**Boron in silicon from the bound-exciton to free-exciton ratio**

**1. Premises and conventions**

- Silicon at 4.2 K, steady excitation, densities uniform over the detected volume.
- N = density of boron acceptors, all neutral. Each is either empty or holds one exciton.
- n_F, n_B = densities of free and bound excitons.
- C = capture coefficient (volume per time); t_B = total lifetime of a bound exciton, radiative and nonradiative.
- 1/t_Fr, 1/t_Br = radiative rates per exciton into the free and bound lines that are integrated.
- I_F = n_F/t_Fr and I_B = n_B/t_Br are photon rates per volume.
- Thermal release of bound excitons is left out until section 6.

**2. Model**

Capture needs an empty acceptor, so the steady balance of bound excitons is

C n_F (N − n_B) = n_B/t_B.

Solve for n_B:

n_B = N C t_B n_F/(1 + C t_B n_F).

Divide the two photon rates:

I_B/I_F = N C t_B (t_Fr/t_Br)/(1 + C t_B n_F).  (1)

At fixed n_F the ratio is proportional to N at any degree of saturation.

Fixed excitation is a different condition. Let G be the generation rate of free excitons per volume and t_F their lifetime against all losses except capture:

G = n_F/t_F + n_B/t_B.

With u = C t_B n_F and ν = C t_F N this reads

C t_B t_F G = u + νu/(1 + u).

Differentiate at constant G:

d ln u/d ln N = −ν(1 + u)/[(1 + u)² + ν].

Since I_B/I_F ∝ N/(1 + u),

d ln(I_B/I_F)/d ln N = 1 + uν/[(1 + u)² + ν].  (2)

The excess over 1 is positive and smaller than u. At fixed G the ratio therefore approaches proportionality to N when C t_B n_F ≪ 1.

**3. Problem**

Two boron-doped silicon samples are measured in the same geometry at 4.2 K. The line signals are corrected for spectral response: F = g I_F and B = g I_B, with one unknown factor g for both lines and both samples. The data are made for this exercise and rounded.

| Sample | Level | F (counts/s) | B (counts/s) |
|---|---|---|---|
| reference | 1 | 1500 | 4150 |
| reference | 2 | 12000 | 16400 |
| unknown | x | 4500 | 25000 |
| unknown | z | 9000 | 37200 |

The reference has N_r = 1.5 × 10¹⁴ cm⁻³ with a relative standard error of 5 %. Each signal has a relative standard error of 2 %, rounding included. All errors are independent.

Find the calibration factor, the saturation signal and the boron density N_x of the unknown sample, with standard errors. Use level x for N_x and keep level z as a test.

**4. Inversion**

Define

κ = C t_B t_Fr/t_Br,  S = g/(C t_B t_Fr).

Since n_F = F t_Fr/g, we have C t_B n_F = F/S, and (1) becomes

B = κ N F/(1 + F/S).  (3)

Take the reciprocal of (3) for the reference:

1/B = b + a/F,  a = 1/(κN_r),  b = 1/(κN_r S).

Two levels give the straight line:

a = (1/B₁ − 1/B₂)/(1/F₁ − 1/F₂),  b = 1/B₁ − a/F₁.

Numbers: a = 0.309, b = 3.53 × 10⁻⁵ s. Hence

κ = 1/(N_r a) = 2.16 × 10⁻¹⁴ cm³,
S = a/b = 8750 counts/s.

For the unknown sample, (3) gives N_x = B_x(1 + F_x/S)/(κF_x), that is

N_x = N_r B_x (b + a/F_x) = 3.89 × 10¹⁴ cm⁻³.  (4)

The bracket is 1/B of the reference at the free-exciton signal F_x. Equation (4) thus compares the bound lines of both samples at equal n_F, and needs neither G nor g.

The comparison (4) at equal n_F is made along the vertical line F = F_x in the plot of (3), drawn for both samples with the same κ = 2.16 × 10⁻¹⁴ cm³ and S = 8750 counts/s. On this line the bound signal is 25000 counts/s for the unknown and 9630 counts/s for the reference, and their ratio 2.60 is N_x/N_r. Both curves bend below proportionality to F as the acceptors fill.

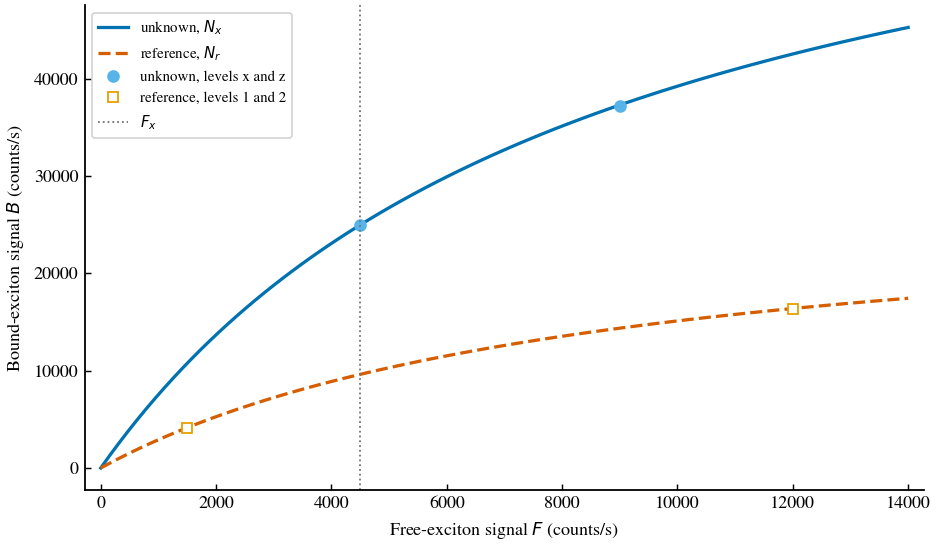

What if saturation is ignored? Comparing the raw ratios B/F at levels x and 1 gives

N_r (B_x/F_x)/(B₁/F₁) = 3.01 × 10¹⁴ cm⁻³.

By (3) this is N_x times (1 + F₁/S)/(1 + F_x/S), here a factor 0.774.

**5. How the errors carry through**

Let θ = 1/(1 + F/S). By the solution for n_B, θ = 1 − n_B/N, the empty fraction of the acceptors. The data give

θ₁ = 0.854, θ₂ = 0.422, θ_x = 0.660, θ_z = 0.493.

Take the logarithm of (3) and vary it to first order:

δln B = δln κ + δln N + θ δln F + (1 − θ) δln S.

Collect the data errors of one level in ε = δln B − θ δln F. Then

ε = δln κ + δln N + (1 − θ) δln S.  (5)

*Saturation signal.* Subtract (5) for levels 1 and 2; κ and N_r drop out:

δln S = −(ε₁ − ε₂)/(θ₁ − θ₂).

*Calibration factor.* Put this back into (5) for level 1:

δln κ = −δln N_r + [(1 − θ₂)ε₁ − (1 − θ₁)ε₂]/(θ₁ − θ₂).

*Unknown density.* Subtract (5) for level 1 from (5) for level x and insert δln S:

δln N_x = δln N_r + ε_x − W₁ε₁ − W₂ε₂,  (6)
W₁ = (θ_x − θ₂)/(θ₁ − θ₂),  W₂ = 1 − W₁.

Let r be the relative error of a signal and r_N that of N_r. Independence gives each ε the variance r²(1 + θ²). Therefore

σ²(ln S) = r²(2 + θ₁² + θ₂²)/(θ₁ − θ₂)²,

σ²(ln κ) = r_N² + r²[(1 − θ₂)²(1 + θ₁²) + (1 − θ₁)²(1 + θ₂²)]/(θ₁ − θ₂)²,

σ²(ln N_x) = r_N² + r²[1 + θ_x² + W₁²(1 + θ₁²) + W₂²(1 + θ₂²)].

| Quantity | Value | Relative standard error (%) |
|---|---|---|
| κ (cm³) | 2.16 × 10⁻¹⁴ | 6.2 |
| S (counts/s) | 8750 | 7.9 |
| N_x (cm⁻³) | 3.89 × 10¹⁴ | 5.8 |

Consequences:

- The error of S grows as 1/(θ₁ − θ₂) when the two reference levels approach each other in occupancy.
- N_x is less sensitive. If F_x = F₁, then W₁ = 1 and W₂ = 0, and (4) reduces to N_x = N_r B_x/B₁, without S.
- The shift caused by ignoring saturation, 8.82 × 10¹³ cm⁻³, exceeds the standard error of N_x, 2.3 × 10¹³ cm⁻³.

**6. Tests of the model**

*Second level of the unknown.* Equation (4) with level z gives N_z = 3.88 × 10¹⁴ cm⁻³. In the difference of (6) for z and x the error of N_r cancels:

δln(N_z/N_x) = ε_z − ε_x − ΔW(ε₁ − ε₂),  ΔW = (θ_z − θ_x)/(θ₁ − θ₂).

The standard error is

r√[2 + θ_z² + θ_x² + ΔW²(2 + θ₁² + θ₂²)] = 3.5 %.

The observed |ln(N_z/N_x)| is 0.33 %, within this error. The data are consistent with one S for both samples.

*Thermal release.* Let each bound exciton also be released at a rate e, equal in both samples at equal temperature. The balance becomes

C n_F (N − n_B) = n_B(1/t_B + e).

It has the earlier form with t_B replaced by t_B/(1 + e t_B). This changes the meaning of κ and S but leaves (3) and (4) intact. The inferred N_x therefore does not require e = 0; reading κ as C t_B t_Fr/t_Br requires e t_B ≪ 1.

**Answer:** N_x = (3.89 ± 0.23) × 10¹⁴ cm⁻³, one standard error.